# Bandgap and temperature exponent from saturation currents: what two temperatures fix, and what a third one adds

## Model, data and conventions

I have a substrate pnp with saturation currents taken at $T_1=$ 233 K and $T_2=$ 398 K. I want the energy $E_G$ and the exponent $X$ of the compact-model law

$$I_S(T)=I_0\,e^{c}\left(\frac{T}{T_0}\right)^{X}\exp\!\left(-\frac{E_G}{k_BT}\right).$$

Here $I_0$ is a fixed unit of current and $T_0$ a fixed unit of temperature. They make the arguments of the logarithms dimensionless. The three unknowns $c$, $X$ and $E_G$ do not depend on temperature. All temperatures are absolute, and $T_1<T_2$.

Each saturation current comes from a collector current $I_C$ and an emitter-base voltage $V$, counted positive in forward bias, through

$$I_C=I_S(T)\exp\!\left(\frac{qV}{k_BT}\right),\qquad q>0 .$$

I write $y=\ln(I_S/I_0)$, and $y_i$ for its value at $T_i$.

The claim I want to establish is that, with $c$ free, the two readings fix the combination

$$E^*=E_G+X\,k_B\Theta,\qquad \Theta=\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1},$$

and leave $E_G$ and $X$ separately undetermined. A third temperature separates them through the curvature of $y$ against $1/T$, and I also want the size of that curvature.

For numbers I use a model transistor with an assumed $E_G=$ 1.1 eV and an assumed $X=$ 3. Every energy and exponent below that rests on these two values belongs to this model. The temperature $\Theta$ needs the two measurement temperatures and nothing else: it is 300.9 K, so that $k_B\Theta=$ 25.9 meV. The model's combination is $E^*=$ 1.1778 eV.

## Route 1: linear algebra on the readings

### Two temperatures

I set $x=T_0/T$ and $\varepsilon=E_G/(k_BT_0)$. The logarithm of the law is then linear in the three unknowns:

$$y_i=c-X\ln x_i-\varepsilon x_i .$$

Since $T_1<T_2$, I have $x_1>x_2$. Suppose two parameter sets reproduce the same two readings, and let their differences be $\delta c$, $\delta X$ and $\delta\varepsilon$. Then

$$\delta c-\delta X\ln x_1-\delta\varepsilon\,x_1=0,\qquad \delta c-\delta X\ln x_2-\delta\varepsilon\,x_2=0 .$$

Subtracting the first equation from the second removes $\delta c$:

$$\delta X\ln\frac{x_1}{x_2}+\delta\varepsilon\,(x_1-x_2)=0 .$$

With the abbreviation

$$\theta=\frac{\ln(x_1/x_2)}{x_1-x_2}$$

this gives $\delta\varepsilon=-\theta\,\delta X$. The first equation then gives $\delta c=(\ln x_1-\theta x_1)\,\delta X$. The second is satisfied too, because $\ln x_1-\theta x_1=\ln x_2-\theta x_2$ by the definition of $\theta$. The parameter sets that fit both readings therefore form a line, with direction

$$(\delta c,\delta X,\delta\varepsilon)\propto(\ln x_1-\theta x_1,\;1,\;-\theta).$$

$X$ changes along this line, and so does $\varepsilon$, since $\theta>0$. Neither is fixed by the data.

Now I ask which linear combination $aX+b\varepsilon$ stays constant along the line. Its change is $(a-b\theta)\,\delta X$, so I need $a=b\theta$. Up to a common factor the combination is $\varepsilon+\theta X$. Its value follows from subtracting the readings:

$$y_2-y_1=X\ln\frac{x_1}{x_2}+\varepsilon(x_1-x_2)
\quad\Longrightarrow\quad
\varepsilon+\theta X=\frac{y_2-y_1}{x_1-x_2}.$$

To return to energies I multiply by $k_BT_0$. The unit $T_0$ drops out, because

$$T_0\theta=\frac{\ln(T_2/T_1)}{1/T_1-1/T_2}=\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}=\Theta .$$

Hence

$$\boxed{E_G+X\,k_B\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}=\frac{k_BT_1T_2}{T_2-T_1}\,\ln\frac{I_S(T_2)}{I_S(T_1)}}$$

Raising $X$ by one can be paid for by lowering $E_G$ by $k_B\Theta$, with $c$ readjusted. In the table I start from the model transistor and slide along the line. The third column is recomputed from each pair. The last column is the change of $V$ at $T_3=$ 300 K and fixed $I_C$, relative to the row $X=3$; I derive it in the next section.

| $X$ | $E_G$ (eV) | $\ln[I_S(T_2)/I_S(T_1)]$ | change of $V$ at $T_3$ (mV) |
|---|---|---|---|
| 2 | 1.1259 | 24.319 | -0.92 |
| 3 | 1.1000 | 24.319 | 0 |
| 4 | 1.0741 | 24.319 | 0.92 |
| 5 | 1.0481 | 24.319 | 1.85 |

The choice of the third parameter does not matter. If I replace $c$ by the logarithm of the saturation current at $T_0$, which is $c-\varepsilon$, I have changed coordinates in the same three-dimensional parameter space. The line of solutions keeps its projection on the plane of $X$ and $E_G$.

### A third temperature

I add a reading at $T_3$ with $T_1<T_3<T_2$, so that $x_2<x_3<x_1$. I write $x_3$ as a weighted mean of the outer points:

$$x_3=\lambda x_1+(1-\lambda)x_2,\qquad \lambda=\frac{x_3-x_2}{x_1-x_2},\qquad 0<\lambda<1 .$$

The height of the chord above the middle reading is

$$D=\lambda y_1+(1-\lambda)y_2-y_3 .$$

In $D$ the constant $c$ cancels because the weights add to one. The term with $\varepsilon$ cancels because of the choice of $\lambda$. What remains is

$$D=\kappa X,\qquad \kappa=\ln x_3-\lambda\ln x_1-(1-\lambda)\ln x_2 .$$

The logarithm is strictly concave, so $\kappa>0$. Thus

$$X=\frac{D}{\kappa},\qquad E_G=E^*-k_B\Theta\,\frac{D}{\kappa}.$$

The same fact appears in the determinant of the three equations. The matrix with rows $(1,-\ln x_i,-x_i)$ has determinant $(x_1-x_2)\,\kappa$: subtracting $\lambda$ times row 1 and $1-\lambda$ times row 2 from row 3 leaves $(0,-\kappa,0)$, and expansion along that row gives the product. The determinant is nonzero, so three distinct temperatures determine all three unknowns.

If I hold the outer readings and raise $X$ by one along the line of solutions, $y_3$ falls by $\kappa$. At fixed $I_C$ the voltage is $V=(k_BT_3/q)\ln(I_C/I_S)$, so it rises by $k_BT_3\kappa/q$. This is the last column of the table.

### How weak the curvature is

Now I look for the best place for the third reading. Using $\theta$, I rewrite

$$\kappa=\ln\frac{x_3}{x_2}-\theta(x_3-x_2),\qquad \frac{d\kappa}{dx_3}=\frac1{x_3}-\theta,\qquad \frac{d^2\kappa}{dx_3^2}=-\frac1{x_3^2}<0 .$$

The maximum lies at $x_3=1/\theta$, that is at $T_3=T_0\theta=\Theta$. The temperature that multiplies $X$ in the degenerate combination is also the temperature at which a third reading has the largest $\kappa$. Inserting it gives

$$\kappa_{\max}=z-1-\ln z,\qquad z=\theta x_2=\frac{s}{e^s-1},\qquad s=\ln\frac{T_2}{T_1}.$$

For small $s$ I have $z=1-s/2+O(s^2)$. Since $z-1-\ln z=(1-z)^2/2+O((1-z)^3)$,

$$\kappa_{\max}=\frac{s^2}{8}+O(s^3).$$

In the ratio of the two outer currents, one unit of $X$ contributes $s$ to the logarithm. In the curvature it contributes a term of second order in $s$. This is the sense in which the separation is weak.

For the two measurement temperatures $s=$ 0.535 and $\kappa_{\max}=$ 0.0357. At the chosen $T_3$ I get $\kappa=$ 0.0357, which is less than a tenth of $s$.

An error in the readings is divided by this small number. If the three $y_i$ carry independent errors of equal standard deviation $\sigma$, the variance of $D$ is $\sigma^2[1+\lambda^2+(1-\lambda)^2]$, and so

$$\sigma_X=\frac{\sigma}{\kappa}\sqrt{1+\lambda^2+(1-\lambda)^2}.$$

The factor in front of $\sigma$ is 34.4.

A voltage error shows the same thing. Let $V$ at $T_3$ be read too high by an assumed $\delta V=$ 1 mV, with the outer readings correct. Then $y_3$ comes out too low by $q\,\delta V/(k_BT_3)$, $D$ comes out too high by the same amount, and

$$\delta X=\frac{q\,\delta V}{k_BT_3\,\kappa},\qquad \delta E_G=-k_B\Theta\,\delta X .$$

This gives $\delta X=$ 1.08 and $\delta E_G=$ −28.1 meV. The extracted pair slides along the line that the outer readings allow.

## Route 2: the local activation energy and its mean

### Two temperatures

Here I start from the slope of the curve and not from its values at separate points. I define the local activation energy

$$A(T)=k_BT^2\,\frac{d\ln I_S}{dT}.$$

Differentiating the law gives $d\ln I_S/dT=X/T+E_G/(k_BT^2)$, so

$$A(T)=E_G+X\,k_BT .$$

This is a straight line in $T$. Its intercept at $T=0$ is $E_G$, and its slope is $Xk_B$. Separating the two parameters means measuring both the height and the slope of this line.

Let $u=1/T$. Because $du=-dT/T^2$, the definition becomes $d\ln I_S/du=-A/k_B$. I integrate from $u_2=1/T_2$ up to $u_1=1/T_1$:

$$\ln\frac{I_S(T_2)}{I_S(T_1)}=\frac1{k_B}\int_{u_2}^{u_1}A\,du .$$

Two readings therefore supply one absolute level of current and one mean of $A$, taken with uniform weight in $u$:

$$\langle A\rangle=\frac{1}{u_1-u_2}\int_{u_2}^{u_1}A\,du=\frac{k_B}{u_1-u_2}\ln\frac{I_S(T_2)}{I_S(T_1)} .$$

For the straight line the mean is $E_G+Xk_B\langle T\rangle$, with

$$\langle T\rangle=\frac{1}{u_1-u_2}\int_{u_2}^{u_1}\frac{du}{u}=\frac{\ln(u_1/u_2)}{u_1-u_2}=\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}=\Theta .$$

So the measured mean is

$$\boxed{\langle A\rangle=E_G+X\,k_B\frac{T_1T_2\ln(T_2/T_1)}{T_2-T_1}=E^*}$$

It remains to show that nothing more about $E_G$ and $X$ is contained in the data. I choose any other exponent $X'$ and set $E_G'=E^*-X'k_B\Theta$. The new line $A'(T)=E_G'+X'k_BT$ has the same mean $E^*$. I integrate it starting from the measured current at $T_1$. The constant of integration is the new prefactor, so the resulting curve has the form of the law. At $T_2$ it reaches the measured current, because the integral of $A'$ equals that of $A$. Every $X'$ thus fits both readings.

This gives $\Theta$ a direct meaning. All the lines $A'(T)$ pass through one point, since $A'(\Theta)=E_G'+X'k_B\Theta=E^*$. Two readings fix the height of the line at $\Theta$ and leave it free to turn about that point. As a mean of $T$ over the interval, $\Theta$ lies between $T_1$ and $T_2$.

Four lines of different slope cross at $\Theta=$ 300.9 K and spread apart towards $T=0$, where each meets the axis at its own $E_G$. They show $A(T)$ for the four pairs of $X$ and $E_G$ in the table of Route 1, with $T_1=$ 233 K, $T_2=$ 398 K and the model's $E^*=$ 1.1778 eV held fixed.

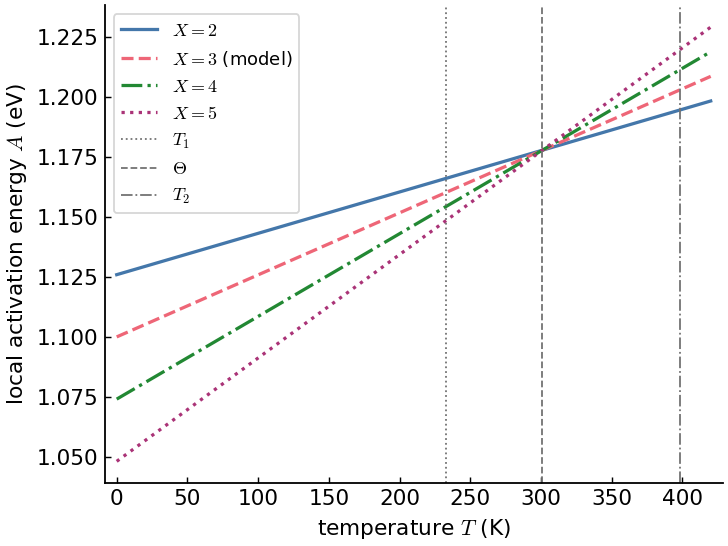

### A third temperature

A reading at $T_3$ between the other two splits the interval into a cold part and a hot part. For a pair of temperatures I write

$$\Theta_{ab}=\frac{T_aT_b\ln(T_b/T_a)}{T_b-T_a}.$$

The result for two temperatures, applied to each part, gives two measured means:

$$E_{\rm c}=\frac{k_B(y_3-y_1)}{u_1-u_3}=E_G+Xk_B\Theta_{13},\qquad
E_{\rm h}=\frac{k_B(y_2-y_3)}{u_3-u_2}=E_G+Xk_B\Theta_{32}.$$

Each $\Theta_{ab}$ lies inside its own part, so $\Theta_{13}<T_3<\Theta_{32}$ and the two equations are independent. Solving them,

$$X=\frac{E_{\rm h}-E_{\rm c}}{k_B(\Theta_{32}-\Theta_{13})},\qquad
E_G=\frac{\Theta_{32}E_{\rm c}-\Theta_{13}E_{\rm h}}{\Theta_{32}-\Theta_{13}} .$$

The first formula is the slope of the line through two points, and the second is its extrapolation to $T=0$.

For the chosen temperatures $\Theta_{13}=$ 263.7 K and $\Theta_{32}=$ 344.4 K. One unit of $X$ separates the two means by 6.96 meV. In the model transistor they are $E_{\rm c}=$ 1.1682 eV and $E_{\rm h}=$ 1.1890 eV, and $X$ has to be read from their small difference, which is less than a tenth of either. In the extrapolation, $E_{\rm c}$ enters with the weight 4.27 and $E_{\rm h}$ with the weight −3.27, so errors of the means are enlarged in $E_G$.

I repeat the voltage error of Route 1 here. Reading $V$ too high by $\delta V$ at $T_3$ lowers $y_3$ by $q\,\delta V/(k_BT_3)$. The two means then move in opposite directions:

$$\delta E_{\rm c}=-\frac{q\,\delta V}{T_3(u_1-u_3)},\qquad \delta E_{\rm h}=+\frac{q\,\delta V}{T_3(u_3-u_2)} .$$

With the same assumed $\delta V$ these are −3.48 meV and 4.06 meV. Dividing the change of $E_{\rm h}-E_{\rm c}$ by $k_B(\Theta_{32}-\Theta_{13})$ gives $\delta X=$ 1.08, in agreement with Route 1.

The two descriptions of curvature can also be matched in symbols. From $y_1-y_3=-(u_1-u_3)E_{\rm c}/k_B$ and $y_2-y_3=(u_3-u_2)E_{\rm h}/k_B$, together with $\lambda=(u_3-u_2)/(u_1-u_2)$, the chord height becomes

$$D=\frac{(u_1-u_3)(u_3-u_2)}{u_1-u_2}\;\frac{E_{\rm h}-E_{\rm c}}{k_B}.$$

Setting $D=\kappa X$ gives

$$\kappa=\frac{(u_1-u_3)(u_3-u_2)}{u_1-u_2}\,(\Theta_{32}-\Theta_{13}).$$

The bend of $y$ against $1/T$ and the tilt of $A$ against $T$ are the same piece of information.

## What each route assumes

**Both routes.** I assume that $I_S$ follows the stated law with constant $X$ and $E_G$, that the prefactor is unknown, and that the temperatures are distinct and correctly known. The conversion of voltage errors also assumes the stated exponential relation between $I_C$ and $V$.

A gap that falls linearly with temperature is covered. If $E_G$ in the exponent is replaced by $E_0-aT$ with constant $a$, then

$$\exp\!\left(-\frac{E_0-aT}{k_BT}\right)=e^{a/k_B}\exp\!\left(-\frac{E_0}{k_BT}\right).$$

The constant factor joins the prefactor, and the extracted energy is $E_0$, the linear law's value at $T=0$. The coefficient $a$ cannot be found from $I_S(T)$ while the prefactor is free.

**Route 1.** I use the law at the measured temperatures and nowhere else. The two-temperature result needs linearity of $y$ in the three unknowns and $x_1\neq x_2$. The third reading needs in addition the strict concavity of the logarithm, which makes $\kappa$ positive. The formula for $\sigma_X$ needs independent errors of equal standard deviation.

**Route 2.** I use the law throughout the interval, because I differentiate it and integrate the slope back. In return, the equality between $\langle A\rangle$ and the measured logarithmic ratio holds for every positive $I_S(T)$ with a continuous derivative on the interval. The power-law form enters afterwards, when I replace $A$ by a straight line in $T$ and split its mean into $E_G$ and $Xk_B\Theta$.